# Moving the walls of a slit

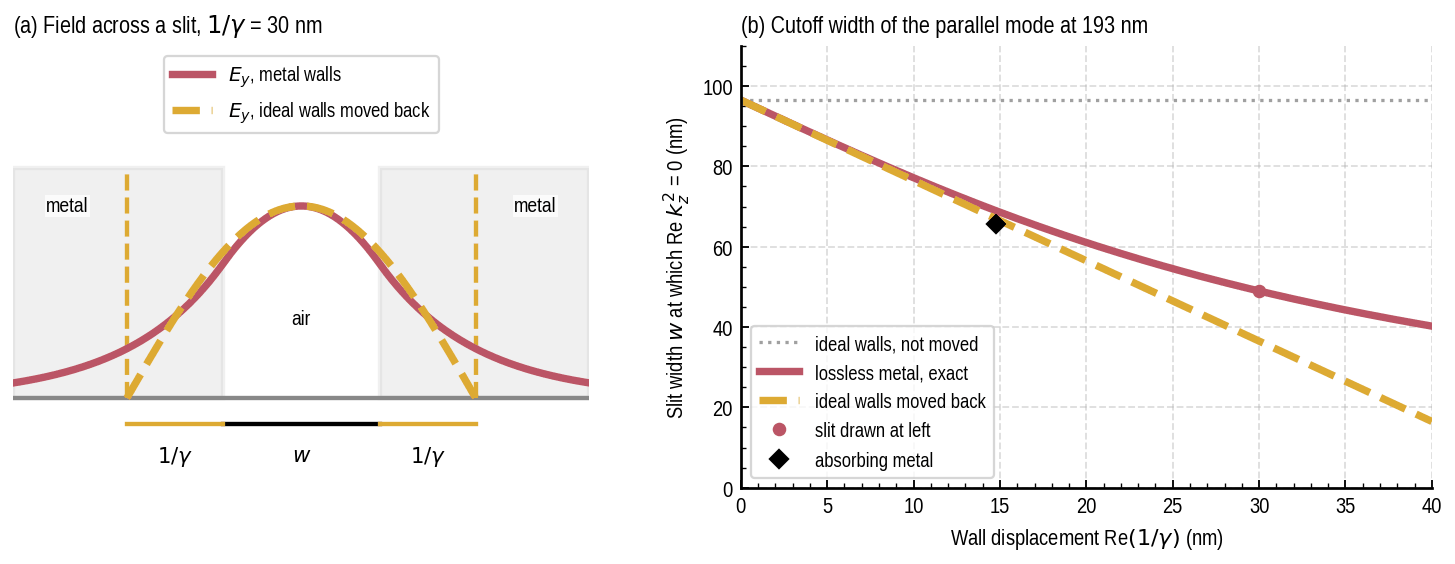

Fresh result for an air slit in metal, 193 nm light, electric field parallel to the slit. At cutoff the wave number along the slit, $k_z$, is zero. The shortcut under test replaces each metal wall by a perfect conductor set back by $d = 1/\gamma$, the field's decay length in the metal. Its only setting is $d$.

In (b), the dashed line follows the exact lossless curve at small $d$, then drops away below it. So the shortcut moves the walls too far. How much too far?

Take the salmon dot, at $d = 30$ nm. Its height plus two setbacks of 30 nm gives about 109 nm between the moved walls. But perfect walls reach cutoff at the dotted line, 96.5 nm. To land there, each wall should move by only about 24 nm.

**Possible reason.** Lay a ruler along the salmon curve in (a) where it enters the metal. An exponential with decay length $d$ has a tangent that reaches zero a distance $d$ further on, exactly at the dashed vertical line. So the shortcut puts the new wall where a *straight* continuation would vanish. The field in the air is a cosine, though, and it steepens on its way to zero. Continued past the metal surface, it should get there sooner.

**Quick sum.** At cutoff all the variation is across the slit, so the cosine has the full wave number $k = 2\pi/193\ \text{nm} = 0.0326\ \text{nm}^{-1}$. Let $s$ be the distance from the metal surface to the zero of the continued cosine. Matching field and slope at the surface requires

$$\frac{\tan ks}{k} = d \quad\Rightarrow\quad s = \frac{\arctan kd}{k}.$$

For $d = 30$ nm, $kd = 0.98$ and $s \approx 24$ nm. That is the missing correction.

Second test, at the right edge of (b): $d = 40$ nm gives $kd = 1.30$ and $s \approx 28$ nm. Take twice that off the dotted line and compare with the end of the salmon curve. It fits.

So what the setting really controls is $kd$, the decay length measured against the wavelength. When $kd$ is small, $\arctan kd \approx kd$ and the straight continuation is good enough. The first error in $s$ is $k^2d^3/3$, so doubling a small $d$ makes the error about eight times larger. That is why the two curves seem glued together at first and then part so quickly.

**The black diamond.** This is an absorbing metal with a rough chromium-like index. It lies close to the dashed line, but I can't count that as a success for the straight continuation: my correction would raise the prediction, away from the diamond. Absorption makes $1/\gamma$ complex, and the horizontal axis keeps only its real part. It also removes the sharp cutoff, so the diamond marks where $\operatorname{Re} k_z^2 = 0$. For such a metal, one real setback is not the whole setting.